# Appendix. Response of the variational rate constants in a model of OH + H₂

The abstraction OH + H₂ → H₂O + H is taken to proceed in a hydrogen–oxygen process gas at 200 K. One property of the reaction path, or the temperature, is then changed. In which direction, and by how much, do the conventional, canonical, improved canonical and microcanonical rate constants move?

## A.1 The hierarchy

The reactants are taken to be in thermal equilibrium. Motion along the reaction coordinate $s$ is classical, so there is no tunnelling, and each forward crossing of a dividing surface at fixed $s$ counts as a reaction. All the theories choose from one family of surfaces, which includes the surface through the saddle point at $s=d$.

Let $N(E,J,s)$ be the number of states on the surface $s$ with angular momentum $J$ and energy at most $E$, the degeneracy $2J+1$ included, and let $N(E,s)$ be its sum over $J$. The lowest level on a surface is the adiabatic ground-state potential $V_a^G(s)$, the potential on the path plus the transverse zero-point energy. Its maximum is $V^{AG}$. With $\beta=1/k_BT$ and the reactant partition function per unit volume $\Phi_R$, which absorbs symmetry and electronic factors, one surface gives

$$k^{GT}(s)=\frac{1}{h\Phi_R}\int N(E,s)\,e^{-\beta E}\,dE. \tag{A1}$$

Integrals without limits run over all energies. Conventional transition-state theory takes $k_{\rm TST}=k^{GT}(d)$. Canonical variational theory takes the minimum, $k_{\rm CVT}=k^{GT}(s_*)$. The improved canonical theory discards the energies below $V^{AG}$ before it minimises, and the two microcanonical theories minimise before they integrate:

$$k_{\rm ICVT}=\frac{1}{h\Phi_R}\min_s\int_{V^{AG}}^\infty N(E,s)\,e^{-\beta E}\,dE,$$

$$k_{\mu(E)}=\frac{1}{h\Phi_R}\int \min_s N(E,s)\,e^{-\beta E}\,dE,$$

$$k_{\mu(E,J)}=\frac{1}{h\Phi_R}\int \sum_J\min_s N(E,J,s)\,e^{-\beta E}\,dE.$$

These five thermal rate constants obey

$$k_{\mu(E,J)}\le k_{\mu(E)}\le k_{\rm ICVT}\le k_{\rm CVT}\le k_{\rm TST}. \tag{A2}$$

The first inequality holds because a sum of minima cannot exceed the minimum of the sum. For the second, the surface at the top of $V_a^G$ has no states below $V^{AG}$, so $\min_sN(E,s)$ vanishes there; above $V^{AG}$ it cannot exceed the count on the ICVT surface. The third holds because truncation removes a non-negative part of (A1) on every surface. The fourth holds because a minimum cannot exceed the value at $s=d$.

The threshold $V^{AG}$ can also be imposed by lifting all levels on the CVT surface until the lowest reaches it. This multiplies $k_{\rm CVT}$ by the classical adiabatic ground-state (CAG) factor,

$$k_{\rm CAG}=\kappa\,k_{\rm CVT},\qquad \kappa=\exp\{\beta[V_a^G(s_*)-V^{AG}]\}\le1. \tag{A3}$$

The definitions also give a **comparison rule**. Suppose that a change at fixed $T$, $\Phi_R$ and $V^{AG}$ lowers no level at the saddle point or on any surface that competes for a minimum. Then no count grows, and none of the five rate constants can rise. If the change raises no such level, none can fall.

## A.2 The model

The model complex is assumed linear, so its four atoms have six vibrations transverse to the path. Two stretches are confined to their ground state. Four bends are harmonic with a common quantum $w+gs$, and $s$ is restricted to $w+gs>0$. Rotation adds the energy $BJ(J+1)$, with constant $B$, continuous $J$ and no coupling to the bends. The states with $v$ bending quanta in total form channel $v$, of degeneracy $D_v=\binom{v+3}{3}$ and rotationless energy

$$\varepsilon_v(s)=V^{AG}-as^2+v\,(w+gs). \tag{A4}$$

The origin of $s$ is thus the top of $V_a^G=\varepsilon_0$. The total zero-point energy is taken to be linear in $s$ with slope $-2ad$, which puts the maximum of the bare potential at $s=d$.

The assumed parameters are $a$ = 500 meV/Å², $w$ = 40 meV, $g$ = 50 meV/Å and $d$ = 0.2 Å. Every number below is therefore a result of the model. The values of $V^{AG}$, $B$ and $\Phi_R$ cancel from the ratios considered. Each of $V^{AG}$, $a$, $w$, $g$ and $d$ is varied with the other four and $\Phi_R$ fixed; the bare potential and the stretching zero-point energy adjust accordingly.

Since $(2J+1)\,dJ=d[J(J+1)]$, the state count is

$$N(E,s)=\frac1B\sum_v D_v\,[E-\varepsilon_v(s)]_+, \tag{A5}$$

where $[x]_+=\max(x,0)$. Each term is convex in $s$, so a local minimum of $N$, or of its energy integral, is the global one. In the reduced variables $\xi=2as/g$, $u=\beta w$ and $\Lambda=\beta g^2/4a$ the levels become

$$y_v(\xi)=\beta(\varepsilon_v-V^{AG})=vu+\Lambda(2v\xi-\xi^2). \tag{A6}$$

Channel $v$ has its barrier at $\xi=v$, with height $vu+\Lambda v^2$. Different channels thus have different bottlenecks, and $\Lambda$ sets the cost of making them share one surface.

The integral $\beta^2\int[E-\varepsilon]_+e^{-\beta E}dE=e^{-\beta\varepsilon}$ gives the rate constant on the surface $s=0$:

$$k_0=\frac{q\,e^{-\beta V^{AG}}}{h\Phi_RB\beta^2},\qquad q=(1-e^{-u})^{-4}.$$

Each theory X is described by $\delta_{\rm X}=\ln(k_{\rm X}/k_0)$. Channel $v$ carries the fraction $D_ve^{-vu}/q$ of $k_0$, and angle brackets denote averages with these weights. With $\nu=1/(e^u-1)$, the mean and variance of $v$ are $\bar v=4\nu$ and $\sigma^2=4\nu(1+\nu)$.

## A.3 The rate constants of the model

**TST and CVT.** Summing the channels in (A1) gives

$$\frac{k^{GT}}{k_0}=e^{\Lambda\xi^2}\langle e^{-2\Lambda v\xi}\rangle=e^{\Lambda\xi^2}\left(\frac{1-e^{-u}}{1-e^{-u-2\Lambda\xi}}\right)^4. \tag{A7}$$

At the saddle point this is

$$\delta_{\rm TST}=\beta ad^2+4\ln\frac{1-e^{-\beta w}}{1-e^{-\beta(w+gd)}}, \tag{A8}$$

the sum of a threshold term and a bending term. The minimum of (A7) lies at the root of $\xi_*=4/(e^{u+2\Lambda\xi_*}-1)$, and (A3) becomes $\ln\kappa=-\Lambda\xi_*^2$.

**ICVT.** For a channel with $y_v<0$, starting the integral at $V^{AG}$ replaces $e^{-y_v}$ by $1-y_v$. In the interval $0\le\xi\le2$ every excited channel has $y_v>0$, so the replacement affects just $v=0$:

$$\frac{k_{\rm ICVT}}{k_0}=\min_\xi\left[\frac{k^{GT}}{k_0}-\frac{e^{\Lambda\xi^2}-1-\Lambda\xi^2}{q}\right]. \tag{A9}$$

This form requires the minimum to lie in that interval, as it does in each case below.

**Resolution in $E$ and $J$.** At fixed $J$ the levels are ordered by $v$ on every surface. The surface at the top of the lowest closed channel therefore closes all higher channels, while the lower ones are open everywhere. Each channel enters at its own barrier, and

$$\frac{k_{\mu(E,J)}}{k_0}=\langle e^{-\Lambda v^2}\rangle. \tag{A10}$$

**Resolution in $E$.** Put $\eta=\beta(E-V^{AG})$ and $f=\beta BN=\sum_vD_v[\eta-y_v]_+$. When channels $0$ to $n$ are open, their total degeneracy is $W_n=\binom{n+4}{4}$ and their mean index is $\xi_n=4n/5$. Then $f$ is a parabola in $\xi$, with the minimum $W_n(\eta-\xi_nu-\Lambda\xi_n^2)$ at $\xi=\xi_n$. This solution holds for $y_n(\xi_n)\le\eta\le y_{n+1}(\xi_n)$.

At higher energy the best surface slides from $\xi_n$ to $\xi_{n+1}$ along the curve $\eta=y_{n+1}(\xi)$, because $\partial f/\partial\xi$ changes sign across that curve. Channel $n+1$ stays just closed, and $f=\binom{n+5}{5}(u+2\Lambda\xi)$. Integration by parts turns $\int fe^{-\eta}d\eta$ into $\int e^{-\eta}df$, and the two kinds of interval add up to

$$\frac{k_{\mu(E)}}{k_0}=\frac1q\sum_{n=0}^\infty\left\{W_n\left[e^{-y_n(\xi_n)}-e^{-y_{n+1}(\xi_n)}\right]+2\Lambda\binom{n+5}{5}\int_{\xi_n}^{\xi_{n+1}}e^{-y_{n+1}(\xi)}d\xi\right\}. \tag{A11}$$

## A.4 Estimates to reason with

Expand to first order in $\Lambda$ at fixed $u$. The logarithm of (A7) becomes $\Lambda(\xi^2-2\bar v\xi)$, which is least at $\xi=\bar v$. The logarithm of (A10) becomes $-\Lambda\langle v^2\rangle$.

In the $E$-resolved theory the optimisation lowers $f$ by $\Lambda W_n\xi_n^2$ between $\eta=nu$ and $(n+1)u$. The sliding intervals have widths of order $\Lambda$ and alter this at second order. Integration with $e^{-\eta}$ gives $n$ the weights $W_ne^{-nu}(1-e^{-u})^5$, those of five oscillators, with mean $5\nu$ and variance $5\nu(1+\nu)$. The mean of $\xi_n^2$ is then $\bar v^2+\tfrac45\sigma^2$, so that

$$\delta_{\rm CVT}\simeq-\Lambda\bar v^2,\qquad \delta_{\mu(E)}\simeq-\Lambda\left(\bar v^2+\tfrac45\sigma^2\right),\qquad \delta_{\mu(E,J)}\simeq-\Lambda\left(\bar v^2+\sigma^2\right). \tag{A12}$$

The canonical surface follows the mean bottleneck, and the microcanonical theories also gain from the spread about that mean. The term subtracted in (A9) starts at second order, whereas $\ln\kappa$ is of first order:

$$\delta_{\rm CVT}-\delta_{\rm ICVT}\simeq\frac{\Lambda^2\bar v^4}{2q},\qquad \delta_{\rm CAG}\simeq-2\Lambda\bar v^2. \tag{A13}$$

Jensen's inequality, $\langle e^x\rangle\ge e^{\langle x\rangle}$, applied to (A10) and combined with (A2) and $k_{\rm CVT}\le k_0$, confines all four variational theories at any $\Lambda$:

$$-\Lambda(\bar v^2+\sigma^2)\le\delta_{\rm X}\le0. \tag{A14}$$

## A.5 The changes, by reasoning

In the reference state $u$ = 2.32, $\Lambda$ = 0.0725, $\bar v$ = 0.435 and $\sigma^2$ = 0.483. The threshold channel $v=0$ carries most of $k_0$, namely 66.1 %. The three estimates (A12) are -0.0138, -0.0418 and -0.0488, while the threshold term of (A8) is 1.16. The largest step of the hierarchy should therefore be the one from TST to CVT.

**1. The barrier is raised by an assumed 10 meV.** All levels and the truncation energy move together. Every rate constant falls by the same Boltzmann factor, and no $\delta$ changes.

**2. The saddle point is moved to an assumed $d'$ = 0.3 Å.** The levels (A4) do not contain $d$, so the four variational rate constants stay fixed. The CVT surface lies at $s_*<g\bar v/2a$ = 0.0218 Å, which is less than $d$. Moving the saddle farther from this minimum raises $k_{\rm TST}$. The threshold term grows by $\beta a(d'^2-d^2)$ = 1.45. This is an upper bound on the rise of $\delta_{\rm TST}$, since the bends are stiffer at the new position.

**3. The sign of $g$ is reversed.** The new levels are the mirror image of the old ones under $s\to-s$, so the variational rate constants again stay fixed. The bends at the saddle point become softer, and $k_{\rm TST}$ rises. To first order in $gd$ the bending term is $-\bar v\beta gd$, so the predicted rise of $\delta_{\rm TST}$ is $2\bar v\beta gd$ = 0.505, with the original $g$.

**4. The slope $g$ is doubled.** For $s<0$ every level lies below its value at $s=0$, so the competing surfaces have $s\ge0$. For $s>0$ the excited levels rise, and by the comparison rule all five rate constants should fall. Because $\Lambda$ quadruples, the estimates (A12) grow fourfold and the gap between CVT and ICVT grows sixteenfold. The loss in $\delta_{\rm TST}$ cannot exceed the whole contribution of the excited channels at the saddle, $-4\ln[1-e^{-\beta(w+gd)}]$ = 0.226.

**5. The curvature $a$ is doubled.** Every level falls on every surface other than $s=0$, so all five rate constants should rise. The channel barriers move closer together, $\Lambda$ is halved, and the variational rate constants recover about half of their deficit relative to $k_0$. By (A8), $\delta_{\rm TST}$ gains 1.16. The top step of the hierarchy should widen while the variational theories draw together.

**6. The bending quantum is raised to an assumed 60 meV.** All excited levels rise, so all five rate constants should fall. The common part of the fall is the change of $\ln k_0$, which is that of $\ln q$, −0.288. The variational $\delta$ move towards zero and offset part of it. By (A12), $\delta_{\rm CVT}$ scales as $\nu^2$ and is multiplied by 0.0850. The gap between CVT and $\mu(E,J)$ scales as $\nu(1+\nu)$ and is multiplied by 0.271, so it shrinks less.

**7. The gas is heated to 400 K.** Since $\Phi_R$ changes too, the prediction concerns the ratios to $k_0$. The parameter $\Lambda$ falls in proportion to $u$, but both $u\nu$ and $\nu$ grow with temperature. Hence $\Lambda\bar v^2$ and $\Lambda\sigma^2$ grow, here by factors of 8.78 and 2.75, and the variational theories should spread apart. The threshold term of (A8) is halved. The bending term also falls, because its derivative with respect to $\beta$ is positive when $gd>0$. Thus $\delta_{\rm TST}$ should fall.

Heating should also change the rank of the CAG result. In the reference state $\bar v^2<\tfrac45\sigma^2$, so (A12) and (A13) place $k_{\rm CAG}$ between $k_{\mu(E)}$ and $k_{\rm ICVT}$. They place it below $k_{\mu(E,J)}$ once $\bar v^2>\sigma^2$, that is, for $\nu>1/3$. To first order in $\Lambda$ this happens above $T=w/(k_B\ln4)$ = 335 K.

## A.6 The changes, by calculation

Table A1 follows from (A7)–(A11) without expansion in $\Lambda$. Every row obeys (A2) and (A14).

**Table A1.** Calculated values of $\delta=\ln(k/k_0)$, each referred to the $k_0$ of its own row.

| Case | TST | CVT | CVT minus ICVT | $\mu(E)$ | $\mu(E,J)$ | CAG |
|---|---|---|---|---|---|---|
| Reference | 0.973 | -0.0129 | 5.0 × 10⁻⁵ | -0.0370 | -0.0430 | -0.0249 |
| 4: $g$ doubled | 0.872 | -0.0437 | 4.5 × 10⁻⁴ | -0.1143 | -0.1316 | -0.0790 |
| 5: $a$ doubled | 2.134 | -0.0066 | 1.4 × 10⁻⁵ | -0.0196 | -0.0228 | -0.0131 |
| 6: $w$ raised | 1.105 | -0.0011 | 5.6 × 10⁻⁷ | -0.0083 | -0.0100 | -0.0023 |
| 7: heated | 0.145 | -0.1024 | 0.0010 | -0.1575 | -0.1717 | -0.1901 |

In the reference state $k_{\rm TST}/k_{\rm CVT}$ = 2.68, whereas $k_{\rm CVT}/k_{\mu(E,J)}$ = 1.031. The top step is the largest, as predicted.

Changes 1 to 3 leave the variational entries of the reference row as they are. Change 1 multiplies every rate constant by 0.560. Change 2 raises $\delta_{\rm TST}$ by 1.39, below its bound of 1.45. Change 3 raises it by 0.545, against the estimate of 0.505.

For the other four changes, Table A2 compares the reasoning with the calculation. The signs agree in every entry.

**Table A2.** Change of $\delta$ from the reference state: the estimate from (A12), with the calculated value in parentheses.

| Change | CVT | $\mu(E)$ | $\mu(E,J)$ |
|---|---|---|---|
| 4 | -0.0413 (-0.0308) | -0.1253 (-0.0773) | -0.1463 (-0.0887) |
| 5 | 0.0069 (0.0062) | 0.0209 (0.0174) | 0.0244 (0.0202) |
| 6 | 0.0126 (0.0117) | 0.0330 (0.0287) | 0.0381 (0.0329) |
| 7 | -0.1071 (-0.0895) | -0.1562 (-0.1205) | -0.1684 (-0.1287) |

Doubling $g$ multiplies $\delta_{\rm CVT}$ by 3.39 and $\delta_{\mu(E,J)}$ by 3.06, both short of the first-order factor 4. The gap between CVT and ICVT grows by a factor of 9.1, short of 16. The stiffer bends on the displaced surface hold fewer quanta, so $\xi_*$ drops from 0.408 to 0.349, while the estimates keep it at $\bar v$. The loss in $\delta_{\rm TST}$ is 0.101, within its bound of 0.226.

Doubling $a$ multiplies $k_{\rm TST}$ by 3.19. It raises $k_{\rm CVT}$ by 0.62 % and $k_{\mu(E,J)}$ by 2.0 %. At fixed $V^{AG}$, the strong dependence of $k_{\rm TST}$ on curvature therefore comes from placing the surface at the saddle point.

Raising $w$ multiplies $k_{\rm TST}$, $k_{\rm CVT}$ and $k_{\mu(E,J)}$ by 0.855, 0.758 and 0.775, with the change of $k_0$ included. All three fall although their $\delta$ rise, as the comparison rule requires.

Heating reduces $k_{\rm TST}/k_{\rm CVT}$ to 1.28 and raises $k_{\rm CVT}/k_{\mu(E,J)}$ to 1.072. It narrows the top step of (A2) and widens each of the other three. The factor $\kappa$ falls from 0.988 to 0.916. As a result, $k_{\rm CAG}$ lies between $k_{\mu(E)}$ and $k_{\rm ICVT}$ at 200 K but below $k_{\mu(E,J)}$ at 400 K, so it has no fixed place in the hierarchy.

The plot below follows $\delta$ with temperature for CVT, the two microcanonical theories and the CAG result, without expansion in $\Lambda$ and with $a$, $w$ and $g$ at their reference values. The three variational curves keep the order (A2) and spread apart on heating, while the CAG curve crosses first $\mu(E)$ and then $\mu(E,J)$. The vertical line marks the first-order estimate of the second crossing, 335 K.

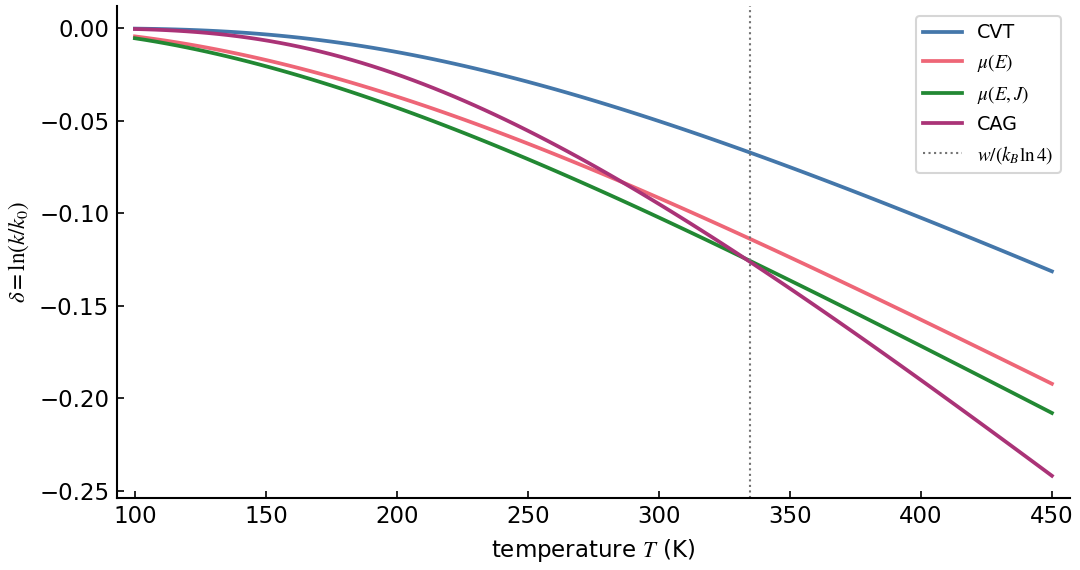

Cooling acts in the opposite direction. As $T\to0$, $\Lambda$ grows as $1/T$ while $\nu$ vanishes exponentially, so the interval (A14) closes. The four variational rate constants of the model then merge, in ratio, with $k_0$, which is set by the threshold $V^{AG}$, while $k_{\rm TST}/k_0$ grows as $e^{\beta ad^2}$.